# Dispersion between two shallow donors: what happens when one parameter changes?

**Student:** Two neutral donors in a semiconductor attract each other by dispersion. If the permittivity rises, every Coulomb force gets weaker. So the attraction falls. Is there more to say?

**Lecturer:** Yes, because the donors themselves also change. Let us fix a model and predict four changes: a larger permittivity at fixed distance, a larger carrier mass, a larger permittivity at fixed distance in donor radii, and a heavier carrier on one centre alone.

Each donor is a fixed core of charge $+e$ with one electron in its 1s state. The electron has isotropic mass $\mu m_e$, and a constant permittivity $\varepsilon$ screens every Coulomb interaction. Overlap, exchange and retardation are left out. The natural units are

$$a=\frac{\varepsilon}{\mu}\,a_0,\qquad \mathcal E=\frac{\mu}{\varepsilon^2}\,E_h .$$

In these units neither $\varepsilon$ nor $\mu$ appears in the Hamiltonian. It is that of two hydrogen atoms with fixed nuclei, so the pair has the reduced H–H coefficients $c_6$ and $c_8$, and

$$U=-\mathcal E\left[c_6\left(\frac aR\right)^6+c_8\left(\frac aR\right)^8\right]$$

is its energy, truncated after the second term.

For numbers, take the assumed values $\varepsilon=12$ and $\mu=0.3$, and a distance $R=30$ nm. Then $a=2.12$ nm and $\mathcal E=56.7$ meV.

## Where the coefficients come from

**Student:** You hide all the physics in $c_6$ and $c_8$. Where does the response of each donor enter?

**Lecturer:** Through second-order perturbation theory. Put the axis along $\mathbf R$ and use reduced units with $\hbar=1$. The multipoles are $Q_{lm}=r^lC_{lm}$, with Racah-normalised harmonics $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$. The coupling of multipoles $l_1$ on A and $l_2$ on B has coefficients $K_m/R^{l_1+l_2+1}$ with

$$K_m^2=\frac{[(l_1+l_2)!]^2}{(l_1+m)!\,(l_1-m)!\,(l_2+m)!\,(l_2-m)!}.$$

From an s state, different $l$ and $m$ lead to different excited states, so there are no cross terms. The strength $S_p=|\langle p|Q_{l0}|0\rangle|^2$ is the same for each $m$. Vandermonde's identity then gives

$$\sum_m K_m^2=\frac{(2l_1+2l_2)!}{(2l_1)!\,(2l_2)!}\equiv B_{l_1l_2}.$$

With excitation energies $\omega_p$ on A and $\omega_q$ on B, the energy is $-C(l_1,l_2)/R^{2l_1+2l_2+2}$, where

$$C(l_1,l_2)=B_{l_1l_2}\sum_{p,q}\frac{S_p^AS_q^B}{\omega_p+\omega_q}.$$

The sums include the continuum.

**Student:** That denominator ties the two donors together. You can't write it as a product of responses.

**Lecturer:** An integral separates it. For positive $x$ and $y$,

$$\frac1{x+y}=\frac2\pi\int_0^\infty\frac{xy}{(x^2+w^2)(y^2+w^2)}\,dw .$$

Define the polarisability at imaginary frequency as

$$\alpha_l(iw)=\sum_p\frac{2\omega_pS_p}{\omega_p^2+w^2}.$$

The two factors of 2 in the polarisabilities turn $2/\pi$ into $1/(2\pi)$, which gives the Casimir–Polder formula:

$$C(l_1,l_2)=\frac{B_{l_1l_2}}{2\pi}\int_0^\infty\alpha_{l_1}^A(iw)\,\alpha_{l_2}^B(iw)\,dw .$$

The prefactor is $3/\pi$ for $C_6=C(1,1)$. It is $15/(2\pi)$ for each of the two terms in $C_8=C(1,2)+C(2,1)$.

**Student:** And the polarisabilities of the donor?

**Lecturer:** Expand the excited radial functions in normalised multiples of $r^{l+1}e^{-r}L_n^{(2l+2)}(2r)$, which are orthonormal. Each Laguerre polynomial here is the sum of $L_k^{(2l+1)}$ over $k\le n$. The functions $s_k=r^{l+1}e^{-r}L_k^{(2l+1)}(2r)$ obey $(H-E_0)s_k=(k+l)s_k/r$ and are orthogonal with weight $1/r$. Summing their contributions gives, with $k=\min(n,n')$, $K=\max(n,n')$ and $h_n=(n+2l+2)!/n!$,

$$\langle n|H-E_0|n'\rangle=2\sqrt{\frac{h_k}{h_K}}\left[\frac l{2l+2}+\frac k{2l+3}\right].$$

The eigenvalues are the $\omega_p$. Since $r^l$ times the 1s function is proportional to the $n=0$ function, $S_p$ is $\langle Q_{l0}^2\rangle$ times the squared first component of eigenvector $p$. The averages are $1$ for $l=1$ and $9/2$ for $l=2$. Six functions for each $l$ give

$$c_6=6.499,\qquad c_8=124.4.$$

## First change: a larger permittivity

**Student:** Now my objection. Multiply $\varepsilon$ by 1.1 and hold $R$ fixed. The coupling is weaker, and it enters squared.

**Lecturer:** That contributes $\varepsilon^{-2}$ to $C_6$. But the orbit radius grows as $\varepsilon$, and the two squared dipoles contribute $\varepsilon^4$. The excitation energies fall as $\varepsilon^{-2}$, and since they stand in the denominator they contribute $\varepsilon^2$. Together,

$$C_6=c_6\,\mathcal E a^6\propto\frac{\varepsilon^4}{\mu^5},\qquad C_8=c_8\,\mathcal E a^8\propto\frac{\varepsilon^6}{\mu^7}.$$

So the attraction rises. What size do you predict?

**Student:** The energy mixes both terms, so its factor must lie between the fourth and sixth powers of 1.1. That is between 1.46 and 1.77.

**Lecturer:** Correct. At the starting point the $C_8$ term is 0.0953 times the $C_6$ term. The calculation takes $|U|$ from 4.98 × 10⁻⁵ meV to 7.42 × 10⁻⁵ meV, a factor of 1.49.

## Second change: a heavier carrier on both donors

**Student:** A heavier electron is bound more deeply. Doesn't a stronger bond to the core leave a stronger attraction between the donors?

**Lecturer:** Deeper binding acts the other way here. The orbit shrinks as $1/\mu$, so the squared dipoles contribute $\mu^{-4}$. The excitation energies grow as $\mu$ and contribute another $\mu^{-1}$. The direct coupling does not contain the mass.

**Student:** Then multiplying $\mu$ by 1.1 scales $C_6$ by 0.621 and $C_8$ by 0.513, and the energy factor lies between them.

**Lecturer:** The calculated energy factor is 0.612. The attraction falls.

## Third change: the permittivity again, with another condition

**Student:** I still don't trust the rise with permittivity. Larger orbits at the same distance simply means donors that are closer in their own units. Isn't that the whole effect?

**Lecturer:** Test it by holding $R/a$ fixed. Then the bracket in $U$ is constant, and only $\mathcal E\propto\varepsilon^{-2}$ is left. Predict the sign.

**Student:** It reverses. The attraction falls by a factor of 0.826.

**Lecturer:** And evaluating $U$ with the new $a$ and the stretched distance gives 0.826. Your first intuition fits this condition. A question about response has to name what is held fixed.

The plot below shows $|U|$ relative to its starting value at $\varepsilon=12$, $\mu=0.3$ and $R=30$ nm, when either $\varepsilon$ or the $\mu$ of both donors is multiplied by the factor on the horizontal axis and the other is kept. A larger permittivity raises the attraction at fixed $R$ but lowers it at fixed $R/a$. A heavier carrier on both donors at fixed $R$ lowers it more than either permittivity change does.

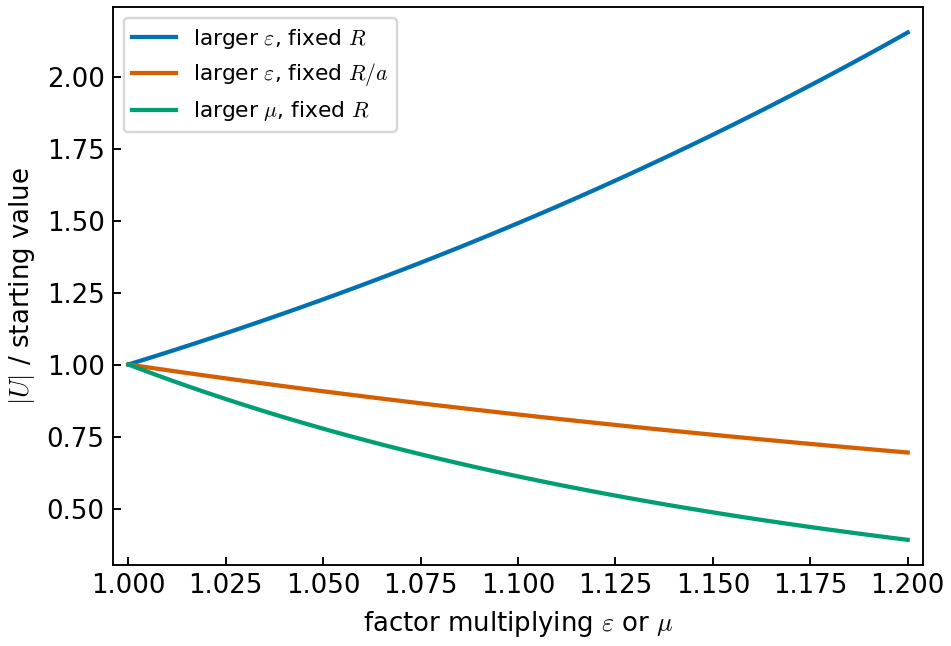

## Fourth change: a heavier carrier on one centre

**Student:** Replace one donor by a neutral acceptor. Let its hole be heavier than the electron by an assumed factor $s=2$. Changing both masses gives $s^{-5}$, so changing one gives $s^{-5/2}$.

**Lecturer:** First the model: the hole has an isotropic mass, and recombination is left out. Reversing the charges on one centre reverses the coupling, but the second-order energy contains its square. Keep the units of the donor A. On B the energies become $s\omega_q$ and the strengths $s^{-2l}S_q$, so

$$\alpha_l^B(iw)=s^{-2l-1}\,\alpha_l(iw/s)=\sum_q\frac{2\omega_qS_q\,s^{1-2l}}{s^2\omega_q^2+w^2}.$$

For $l\ge1$ every term decreases with $s$ at every $w$. This settles the sign: $C_6$ and $C_8$ both fall.

**Student:** And my half exponent?

**Lecturer:** It is the correct slope at $s=1$. $C_6$ is symmetric in the two masses, so its two logarithmic derivatives are equal there, and they sum to $-5$. For a finite change it becomes a bound. The Cauchy–Schwarz inequality for the integral over $w$ gives $C_6^{AB}\le\sqrt{C_6^{AA}C_6^{BB}}$, hence

$$\frac{C_6(s)}{C_6(1)}\le s^{-5/2}.$$

**Student:** An upper bound alone doesn't fix the size.

**Lecturer:** Then use the double sum, which now contains $s^{-2}/(\omega_p+s\omega_q)$. The weights are symmetric in $p$ and $q$, so average each term with its exchanged partner. The arithmetic mean is at least the harmonic mean:

$$\frac12\left[\frac1{\omega_p+s\omega_q}+\frac1{\omega_q+s\omega_p}\right]\ge\frac{2}{(1+s)(\omega_p+\omega_q)}.$$

Therefore

$$\frac{2}{s^2(1+s)}\le\frac{C_6(s)}{C_6(1)}\le s^{-5/2}.$$

**Student:** For $s=2$ that puts the factor between 0.1667 and 0.1768, before any integral is done.

**Lecturer:** The Casimir–Polder integral gives 0.1673.

**Student:** Then $C_8$ must lie below $s^{-7/2}$ by the same argument.

**Lecturer:** No. The slope at $s=1$ is indeed $-7/2$, since $C_8$ is symmetric too and its derivatives sum to $-7$. But $C_8$ is a sum of two different products, and they respond unequally. In $C(1,2)$ the heavy centre supplies the quadrupole, with strength $s^{-4}$. In $C(2,1)$ it supplies the dipole, with strength $s^{-2}$. Let $\omega_p$ be a dipole energy and $\omega_q$ a quadrupole energy. For $s>1$ the ratio of matching terms is

$$s^{-2}\,\frac{\omega_q+s\omega_p}{\omega_p+s\omega_q}<\frac1s .$$

So $C(1,2)$ falls further. For a quick size, give all transitions the same energy. The factor for the sum is then $(s^{-4}+s^{-2})/(1+s)$.

**Student:** That predicts 0.104, while $s^{-7/2}$ is 0.0884.

**Lecturer:** The integrals give 0.108, which is above $s^{-7/2}$. Separately, $C(1,2)$ is multiplied by 0.0399 and $C(2,1)$ by 0.176.

## The answers side by side

| Change | Held fixed | Factor for $C_6$ | Factor for $C_8$ | Attraction |
|---|---|---|---|---|
| $\varepsilon$ times 1.1 | $\mu$, $R$ | 1.46 | 1.77 | rises |
| $\mu$ times 1.1, both centres | $\varepsilon$, $R$ | 0.621 | 0.513 | falls |
| $\varepsilon$ times 1.1 | $\mu$, $R/a$ | 1.46 | 1.77 | falls |
| mass times 2, one centre | $\varepsilon$, $R$ | 0.167 | 0.108 | falls |

**Student:** The first and third rows have the same coefficients and opposite signs of response.

**Lecturer:** Because in the third row $R^6$ grows as $\varepsilon^6$ and $R^8$ as $\varepsilon^8$. Dividing the coefficients by these powers leaves $\varepsilon^{-2}$ in both terms.